\section*{What the $\rho-\rho_{\mathrm{eq}}$ form of spin relaxation leaves out}

The relaxation equation $\dot\rho=-\Gamma(\rho-\rho_{\mathrm{eq}})$ follows from a thermal master equation by one assumption: the part of the generator that favours downward over upward transitions may act on the equilibrium state in place of the actual state. We locate this step, derive the term it discards, and evaluate that term for a model electron--proton pair in a frozen glass at $1.2$~K and $6.7$~T. At each question marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. The thermal generator}

Let a spin system with $d$ states and a time-independent Hamiltonian $H$ exchange energy with a bath at temperature $T$. The coupling is resolved into channels $a$, each with an operator $A_a$ that lowers the energy by $\hbar\omega_a>0$:
\begin{equation}
[H,A_a]=-\hbar\omega_aA_a,\qquad x_a=\frac{\hbar\omega_a}{k_BT}.
\label{eq:ladder}
\end{equation}
We assume weak coupling, a bath memory much shorter than the relaxation times, and channel frequencies and their differences much larger than the relaxation rates. Under these premises we take the density operator, in the interaction picture, to obey the thermal Lindblad equation
\begin{equation}
\dot\rho=\mathcal L\rho=\sum_a k_a\left(e^{x_a/2}\,\mathcal D[A_a]+e^{-x_a/2}\,\mathcal D[A_a^\dagger]\right)\rho,
\label{eq:lindblad}
\end{equation}
where $\mathcal D[A]\rho=A\rho A^\dagger-\frac12\{A^\dagger A,\rho\}$ and $k_a>0$ is the geometric mean of the downward and upward rates.

The Boltzmann state $\rho_{\mathrm{eq}}\propto e^{-H/k_BT}$, of unit trace, is stationary. Indeed, \eqref{eq:ladder} gives $A\rho_{\mathrm{eq}}=e^{-x}\rho_{\mathrm{eq}}A$ for each channel, so that
\begin{equation}
\mathcal D[A]\rho_{\mathrm{eq}}=\rho_{\mathrm{eq}}\left(e^{-x}AA^\dagger-A^\dagger A\right)=-e^{-x}\,\mathcal D[A^\dagger]\rho_{\mathrm{eq}},
\end{equation}
and the two weighted terms in \eqref{eq:lindblad} cancel.

Now write the rates as $k_ae^{\pm x_a/2}=w_a(1\pm\theta_a)$, with the arithmetic mean $w_a=k_a\cosh(x_a/2)$ and the thermal bias $\theta_a=\tanh(x_a/2)$. The generator splits as $\mathcal L=-\Gamma+\Theta$, where
\begin{align}
\Gamma\rho&=-\sum_a w_a\left(\mathcal D[A_a]+\mathcal D[A_a^\dagger]\right)\rho\nonumber\\
&=\frac12\sum_a w_a\left([A_a^\dagger,[A_a,\rho]]+[A_a,[A_a^\dagger,\rho]]\right),\\
\Theta\rho&=\sum_a w_a\theta_a\left(\mathcal D[A_a]-\mathcal D[A_a^\dagger]\right)\rho.
\end{align}
The double commutator $\Gamma$ drives upward and downward transitions at the same rate, and $\Theta$ carries the difference between them. By convention, all comparisons below are made at the same mean rates $w_a$.

\subsection*{2. Where the assumption enters}

\paragraph{Predict.} Since $\Gamma$ annihilates the identity $\mathbf 1$, it cannot polarise unpolarised spins. What must be done to the term $\Theta\rho$ to reach an equation in $\rho-\rho_{\mathrm{eq}}$ that contains $\Gamma$ and no $\Theta$?

\medskip
Stationarity says that $\Theta\rho_{\mathrm{eq}}=\Gamma\rho_{\mathrm{eq}}$. If we freeze the thermal term at its equilibrium value,
\begin{equation}
\Theta\rho\;\longrightarrow\;\Theta\rho_{\mathrm{eq}},
\label{eq:assumption}
\end{equation}
it becomes a constant source, and we obtain the inhomogeneous equation
\begin{equation}
\dot\rho=-\Gamma(\rho-\rho_{\mathrm{eq}}).
\label{eq:inhom}
\end{equation}
The replacement \eqref{eq:assumption} is the assumption under study.

To make \eqref{eq:inhom} homogeneous, regard operators as vectors with the scalar product $(X|Y)=\mathrm{Tr}\,X^\dagger Y$, and let $\mathcal I$ be the identity map on them. A normalised state has $(\mathbf 1|\rho)=1$, and this is preserved because commutators are traceless. Multiplying the source by $(\mathbf 1|\rho)$ gives
\begin{equation}
\dot\rho=\mathcal G\rho,\qquad
\mathcal G=-\Gamma\big[\mathcal I-|\rho_{\mathrm{eq}})(\mathbf 1|\big].
\label{eq:hom}
\end{equation}

\paragraph{Predict.} Both $\mathcal G$ and $\mathcal L$ are linear, conserve the trace and annihilate $\rho_{\mathrm{eq}}$. Has the homogeneous form restored what \eqref{eq:assumption} removed?

\medskip
It has not: on states of unit trace, \eqref{eq:hom} and \eqref{eq:inhom} are the same equation. Because $\mathcal L\rho_{\mathrm{eq}}=0$, multiplying $\mathcal L$ from the right by the square bracket in \eqref{eq:hom} leaves it unchanged. Therefore, with $\delta\rho=\rho-\rho_{\mathrm{eq}}$,
\begin{equation}
\mathcal L-\mathcal G=\Theta\big[\mathcal I-|\rho_{\mathrm{eq}})(\mathbf 1|\big],\qquad
\delta\dot\rho=-\Gamma\,\delta\rho+\Theta\,\delta\rho.
\label{eq:missing}
\end{equation}
The discarded term is $\Theta\,\delta\rho$.

To count its order, let $x$ be the largest $x_a$ and write $\rho=(\mathbf 1+\epsilon X)/d$ with $X$ traceless and of unit norm, so that $\epsilon$ measures the spin order. At high temperature $\Theta$ is of order $x$, while $\delta\rho$ has parts of order $\epsilon$ and of order $x$. The retained term thus has orders $\epsilon$ and $x$, and the discarded term has orders $x\epsilon$ and $x^2$. The two equations agree to first order in $x$ and $\epsilon$ taken jointly; the mixed product $x\epsilon$ is already outside the agreement.

To restore the term, treat it as a source in \eqref{eq:missing} and iterate, keeping $\rho_{\mathrm{eq}}$ at its Boltzmann value:
\begin{equation}
\delta\rho^{(0)}=e^{-\Gamma t}\delta\rho(0),\qquad
\delta\rho^{(j+1)}(t)=\int_0^t e^{-\Gamma(t-t')}\,\Theta\,\delta\rho^{(j)}(t')\,dt'.
\label{eq:iterate}
\end{equation}
Here $\delta\rho^{(0)}$ solves \eqref{eq:inhom}, and $\delta\rho^{(1)}$ is the first correction.

\paragraph{Predict.} Take a single spin $\frac12$ with one channel, $A=\sigma^+$, where $\sigma_z=+1$ labels the lower level. Does the first correction grow as the bath is cooled?

\medskip
It is zero at every temperature. Both $\mathcal D[\sigma^+]$ and $\mathcal D[\sigma^-]$ multiply $\sigma_z$ by $-1$ and multiply $\sigma_x$ and $\sigma_y$ by $-\frac12$. Their difference annihilates every traceless operator, and $\delta\rho$ is traceless. To find a correction we add a second spin.

\subsection*{3. The electron--proton pair}

The model consists of an electron spin $\mathbf S$ and a proton spin $\mathbf I$, fixed in a glass that serves as the bath, in a field $B$ along $z$. Its Hamiltonian contains the two Zeeman terms and no static hyperfine coupling. We define $Z_e=-2S_z$ and $Z_n=2I_z$, so that each equals $+1$ in the lower level of its spin:
\begin{equation}
H=-\tfrac12\hbar\omega_eZ_e-\tfrac12\hbar\omega_nZ_n,\qquad
\hbar\omega_e=g_e\mu_BB,\quad\hbar\omega_n=g_n\mu_NB.
\end{equation}
Both $g$ factors are positive, $\omega_e>\omega_n$, and $x_e$ and $x_n$ are the corresponding values of $\hbar\omega/k_BT$. We assume three channels:
\begin{equation}
\begin{array}{lll}
A_e=S_-, & x_e, & w_e=R_e/2,\\
A_+=S_-I_+,\quad & x_+=x_e+x_n,\quad & w_+=R_n/2,\\
A_-=S_-I_-, & x_-=x_e-x_n, & w_-=R_n/2.
\end{array}
\end{equation}
The first flips the electron alone, and the other two flip both spins. The equality $w_+=w_-$, the ordering $R_e>R_n$ and the absence of a channel that flips the proton alone are premises of the model.

These channels take diagonal states to diagonal states, so we may restrict ourselves to
\begin{equation}
\rho=\tfrac14\left(\mathbf 1+P_eZ_e+P_nZ_n+CZ_eZ_n\right).
\end{equation}
The polarisations $P_e=\langle Z_e\rangle$ and $P_n=\langle Z_n\rangle$ measure the two magnetisations, and $C=\langle Z_eZ_n\rangle$ is the two-spin order. The level with $Z_e=s$ and $Z_n=m$ has the population
\begin{equation}
\Pi_{sm}=\tfrac14\left(1+sP_e+mP_n+smC\right).
\label{eq:pop}
\end{equation}
The equilibrium state is a product state, with $P_e=p_e=\tanh(x_e/2)$, $P_n=p_n=\tanh(x_n/2)$ and $C=p_ep_n$.

\paragraph{Predict.} Flipping both spins leaves the product $Z_eZ_n$ unchanged. Can $C$ nevertheless appear in the probability flux of such a channel?

\medskip
It can, through the bias. The mean rate multiplies the difference of the two populations involved, whereas the bias multiplies their sum, which is $(1\pm C)/2$. The net downward fluxes of the two-spin channels are
\begin{align}
J_+&=\tfrac12R_n\left[(1+\theta_+)\Pi_{--}-(1-\theta_+)\Pi_{++}\right]\nonumber\\
&=-\tfrac14R_n\left[P_e+P_n-\theta_+(1+C)\right],\\
J_-&=\tfrac12R_n\left[(1+\theta_-)\Pi_{-+}-(1-\theta_-)\Pi_{+-}\right]\nonumber\\
&=-\tfrac14R_n\left[P_e-P_n-\theta_-(1-C)\right].
\end{align}
The electron channel has the bias $\theta_e=p_e$, and its flux at fixed proton state $m$ is
\begin{align}
K_m&=\tfrac12R_e\left[(1+p_e)\Pi_{-m}-(1-p_e)\Pi_{+m}\right]\nonumber\\
&=-\tfrac14R_e\left[P_e-p_e+m(C-p_eP_n)\right].
\end{align}
Each flip changes the affected $Z$ by two units. Hence $\dot P_e=2(K_++K_-+J_++J_-)$, $\dot P_n=2(J_+-J_-)$ and $\dot C=2(K_+-K_-)$.

The addition theorem for the hyperbolic tangent gives $\theta_\pm=(p_e\pm p_n)/(1\pm p_ep_n)$. We need the two combinations
\begin{equation}
u=\frac{\theta_++\theta_-}{2}=\frac{p_e(1-p_n^2)}{1-p_e^2p_n^2},\qquad
v=\frac{\theta_+-\theta_-}{2}=\frac{p_n(1-p_e^2)}{1-p_e^2p_n^2}.
\end{equation}
All fluxes vanish at equilibrium, so the departures from equilibrium obey
\begin{equation}
\begin{aligned}
\delta\dot P_e&=-(R_e+R_n)\,\delta P_e+R_nv\,\delta C,\\
\delta\dot P_n&=-R_n\,\delta P_n+R_nu\,\delta C,\\
\delta\dot C&=-R_e\,\delta C+R_ep_e\,\delta P_n.
\end{aligned}
\label{eq:pair}
\end{equation}
In each line the first term comes from $-\Gamma$ and the second from $\Theta$. Under the assumption \eqref{eq:assumption}, the three quantities relax independently, the proton at the rate $R_n$. The missing terms convert two-spin order into magnetisation, and they also convert proton magnetisation into two-spin order.

\subsection*{4. The first correction}

The last two lines of \eqref{eq:pair} form a closed system. Their zeroth-order solutions are $\delta P_n(0)e^{-R_nt}$ and $\delta C(0)e^{-R_et}$. Inserting these in \eqref{eq:iterate} leads in both cases to the integral
\begin{equation}
f(t)=\int_0^te^{-R_n(t-t')}e^{-R_et'}\,dt'=\frac{e^{-R_nt}-e^{-R_et}}{R_e-R_n},
\end{equation}
and the first correction is
\begin{equation}
\delta P_n^{(1)}=R_nu\,f(t)\,\delta C(0),\qquad
\delta C^{(1)}=R_ep_e\,f(t)\,\delta P_n(0).
\label{eq:first}
\end{equation}
At high temperature $u$ and $p_e$ both tend to $x_e/2$, so these are the terms of order $x\epsilon$ found in Section~2. The function $f$ peaks at
\begin{equation}
t_1=\frac{\ln(R_e/R_n)}{R_e-R_n},\qquad f(t_1)=\frac{e^{-R_nt_1}}{R_e}.
\end{equation}
The conversion of two-spin order into proton polarisation therefore carries the factor $R_n/R_e$, while the reverse conversion carries no such factor.

\paragraph{Predict.} At which order in $\Theta$ does the proton relaxation \emph{rate} change, and does it rise or fall?

\medskip
A change of rate appears in the iteration as a term proportional to $te^{-R_nt}$, and \eqref{eq:first} contains none. The polarisation has to pass into $C$ and back, which takes two steps. Iterating once more gives
\begin{equation}
\delta P_n^{(2)}=\frac{R_eR_np_eu}{R_e-R_n}\left[te^{-R_nt}-f(t)\right]\delta P_n(0).
\end{equation}
Comparison with $e^{-(R_n+\Delta R)t}=e^{-R_nt}(1-\Delta R\,t+\dots)$ identifies the leading shift of the rate:
\begin{equation}
\frac{\Delta R}{R_n}=-\frac{R_e}{R_e-R_n}\,p_eu.
\label{eq:shift}
\end{equation}
The rate falls, because the two-spin order generated by $\delta P_n$ feeds back into $\delta P_n$ with the same sign.

\subsection*{5. Summing the corrections}

Solutions of the closed system that decay as $e^{-\lambda t}$ require $(R_n-\lambda)(R_e-\lambda)=R_eR_np_eu$. The fast and slow roots are
\begin{equation}
\lambda_{f,s}=\tfrac12\left[R_e+R_n\pm\sqrt{(R_e-R_n)^2+4R_eR_np_eu}\right].
\label{eq:roots}
\end{equation}
Expanding $\lambda_s$ to first order in $p_eu$ reproduces \eqref{eq:shift}. The product of the roots is $qR_eR_n$, where
\begin{equation}
q=1-p_eu=\frac{1-p_e^2}{1-p_e^2p_n^2}=\frac{1+\cosh x_n}{\cosh x_e+\cosh x_n}.
\label{eq:q}
\end{equation}
Since $0<q<1$, the fast root lies between $R_e$ and $R_e+R_n$. The slow root is then bracketed by
\begin{equation}
\frac{qR_n}{1+R_n/R_e}<\lambda_s<qR_n.
\label{eq:bounds}
\end{equation}
For $R_n/R_e\to0$ the proton relaxes at $qR_n$ in place of $R_n$. The fractional reduction $p_eu$ tends to $x_e^2/4$ at high temperature.

Matching the initial value and slope gives the full proton response,
\begin{equation}
\begin{aligned}
\delta P_n(t)={}&\delta P_n(0)\,e^{-\lambda_st}\\
&+\left[(\lambda_s-R_n)\,\delta P_n(0)+R_nu\,\delta C(0)\right]\frac{e^{-\lambda_st}-e^{-\lambda_ft}}{\lambda_f-\lambda_s}.
\end{aligned}
\label{eq:full}
\end{equation}

\paragraph{Predict.} Let $x_n\to0$, so that $\theta_\pm=p_e$ and $q=1-p_e^2$. Can you obtain this factor by counting flips, with the electron held at equilibrium?

\medskip
Every proton flip in the model needs an electron flip. The electron is in its lower level with probability $(1+p_e)/2$, and the joint flip then has the upward rate $R_n(1-p_e)/2$. It is in its upper level with probability $(1-p_e)/2$, and the joint flip then has the downward rate $R_n(1+p_e)/2$. The two products add to $R_n(1-p_e^2)/2$. A polarisation decays at twice the flip rate, which gives $qR_n$.

\subsection*{6. The size of the correction}

Take $T=1.2$~K and $B=6.7$~T. We assume the round values $g_e=2$ and $g_n=5.6$, and the model rates $R_e=10\ \mathrm{s^{-1}}$ and $R_n=0.01\ \mathrm{s^{-1}}$; the results below belong to this model. The Larmor frequencies $\omega/2\pi$ are $188$~GHz and $286$~MHz. The smallest spacing between channel frequencies, $\omega_n$, is thus much larger than either rate, as Section~1 requires. The thermal parameters are
\begin{equation}
\begin{aligned}
x_e&=7.50, & p_e&=0.9989, & u&=0.9989,\\
x_n&=0.0114, & p_n&=0.00572, & q&=0.00221.
\end{aligned}
\end{equation}

\paragraph{Predict.} The proton has $x_n\ll1$. Does that make \eqref{eq:inhom} adequate for the proton polarisation?

\medskip
It does not, because the couplings between $\delta P_n$ and $\delta C$ contain $u$ and $p_e$. These are set by the energy of transitions that involve the electron, and both are close to one. Two preparations show the consequences.

\paragraph{Saturated electron.} Start from $P_e=0$, $P_n=p_n$ and $C=0$, so that $\delta P_n(0)=0$ and $\delta C(0)=-p_ep_n$. Equation \eqref{eq:inhom} predicts that the proton polarisation stays constant. The first correction \eqref{eq:first} predicts a dip, which at $t_1=0.691$~s amounts to $0.0991$\,\% of $p_n$. The full solution \eqref{eq:full} gives $0.0996$\,\% at that time. The dip is small because the source $\delta C$ decays at the rate $R_e$ while it is converted at the rate $R_nu$.

\paragraph{Saturated proton.} Start from $P_e=p_e$, $P_n=0$ and $C=0$, so that $\delta P_n(0)=-p_n$ and $\delta C(0)=p_e\,\delta P_n(0)$. At $t_1$ the zeroth-order term of $\delta C$ has decayed to $0.0993$\,\% of its initial value, but the first correction \eqref{eq:first} amounts to $99.3$\,\% of that value. The missing term thus keeps $\delta C$ near $p_e\,\delta P_n$, and the two terms of $\delta\dot P_n$ in \eqref{eq:pair} nearly cancel.

The leading shift \eqref{eq:shift} removes $99.88$\,\% of the rate $R_n$, and the root \eqref{eq:roots} removes $99.78$\,\%. The remaining rate is a small difference, so we take it from the root. The proton relaxation time is then
\begin{equation}
\frac1{\lambda_s}=4.53 \times 10^{4}\ \mathrm s\qquad\text{in place of}\qquad\frac1{R_n}=100\ \mathrm s,
\end{equation}
longer by a factor of $453$. At $t=1/R_n$, equation \eqref{eq:inhom} has the proton recovered to $63.2$\,\% of $p_n$, whereas \eqref{eq:full} gives $0.220$\,\%.

By \eqref{eq:bounds}, the factor by which the time lengthens lies between $1/q=453$ and $(1+R_n/R_e)/q$. For $R_n\ll R_e$ it is therefore fixed by the field, the temperature and the $g$ factors. At the same field, \eqref{eq:q} puts the fractional reduction $p_eu$ at $1$\,\% when the temperature is $44.9$~K.

The plot below shows the factor $R_n/\lambda_s$ against temperature, with $B=6.7$~T, the $g$ factors and the mean rates $R_e$ and $R_n$ held fixed. Equation \eqref{eq:inhom} puts this factor at one for every temperature, and the full result approaches that value as $1+x_e^2/4$ when the bath is warm. Once $x_e$ exceeds one and the electron becomes strongly polarised, the factor rises steeply, reaching $453$ at $1.2$~K, where the high-temperature form gives only $15.1$.

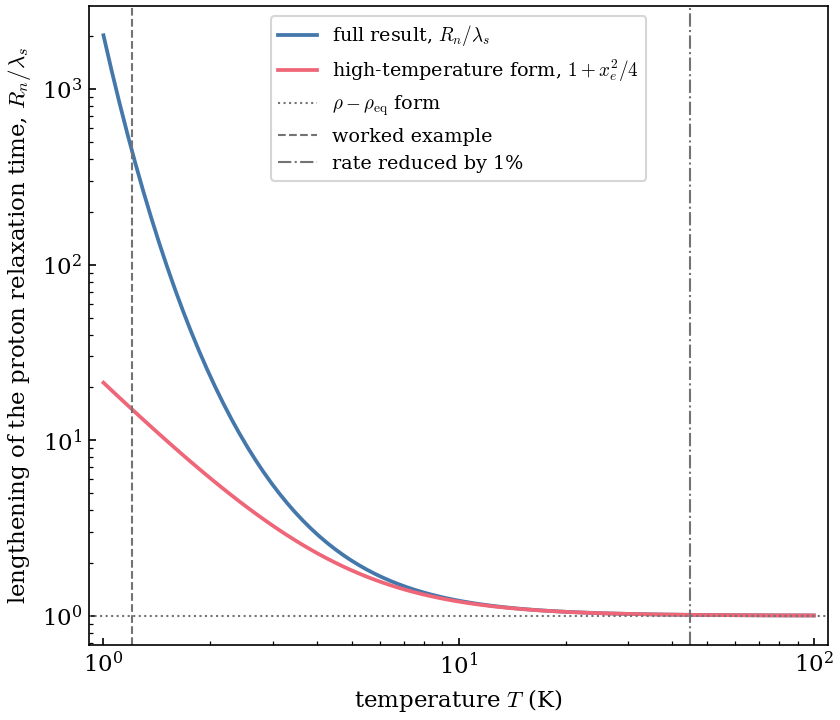

\paragraph{Predict.} Stay at $1.2$~K, but disturb the proton very slightly. Does the relative error in its initial relaxation rate shrink?

\medskip
It stays the same. Any product state with $P_e=p_e$ has $\delta C=p_e\,\delta P_n$, for which \eqref{eq:pair} gives the initial slope $\delta\dot P_n=-qR_n\,\delta P_n$. The retained and discarded terms are both linear in the departure from equilibrium, so their ratio is independent of its size.

\subsection*{7. A test by positivity}

\paragraph{Predict.} After proton saturation, \eqref{eq:inhom} lets $C$ return to $p_ep_n$ while $P_n$ is still near zero. What does \eqref{eq:pop} then give for the level with the electron up in energy and the proton down in energy?

\medskip
Inserting $P_e=p_e$, $P_n=p_n(1-e^{-R_nt})$ and $C=p_ep_n(1-e^{-R_et})$ gives
\begin{equation}
4\Pi_{-+}=(1-p_e)(1+p_n)-p_ne^{-R_nt}+p_ep_ne^{-R_et}.
\end{equation}
In the window $1/R_e\ll t\ll1/R_n$ this tends to $1-p_e-p_ep_n$, which is negative when $p_ep_n>1-p_e$. The model meets this condition, with $p_ep_n=0.00571$ and $1-p_e=0.00110$. The minimum falls at $t=\ln(p_eR_e/R_n)/(R_e-R_n)=0.691$~s, where $\Pi_{-+}=-0.114$\,\%. Equation \eqref{eq:inhom}, and with it the homogeneous form \eqref{eq:hom}, has carried a valid density operator into one with a negative population.

Under \eqref{eq:lindblad} the populations obey rate equations with the non-negative rates $w_a(1\pm\theta_a)$. An empty level loses nothing, so no population can cross zero. Propagating \eqref{eq:pair} with the terms from $\Theta$ included gives $\Pi_{-+}=0.0276$\,\% at the same instant.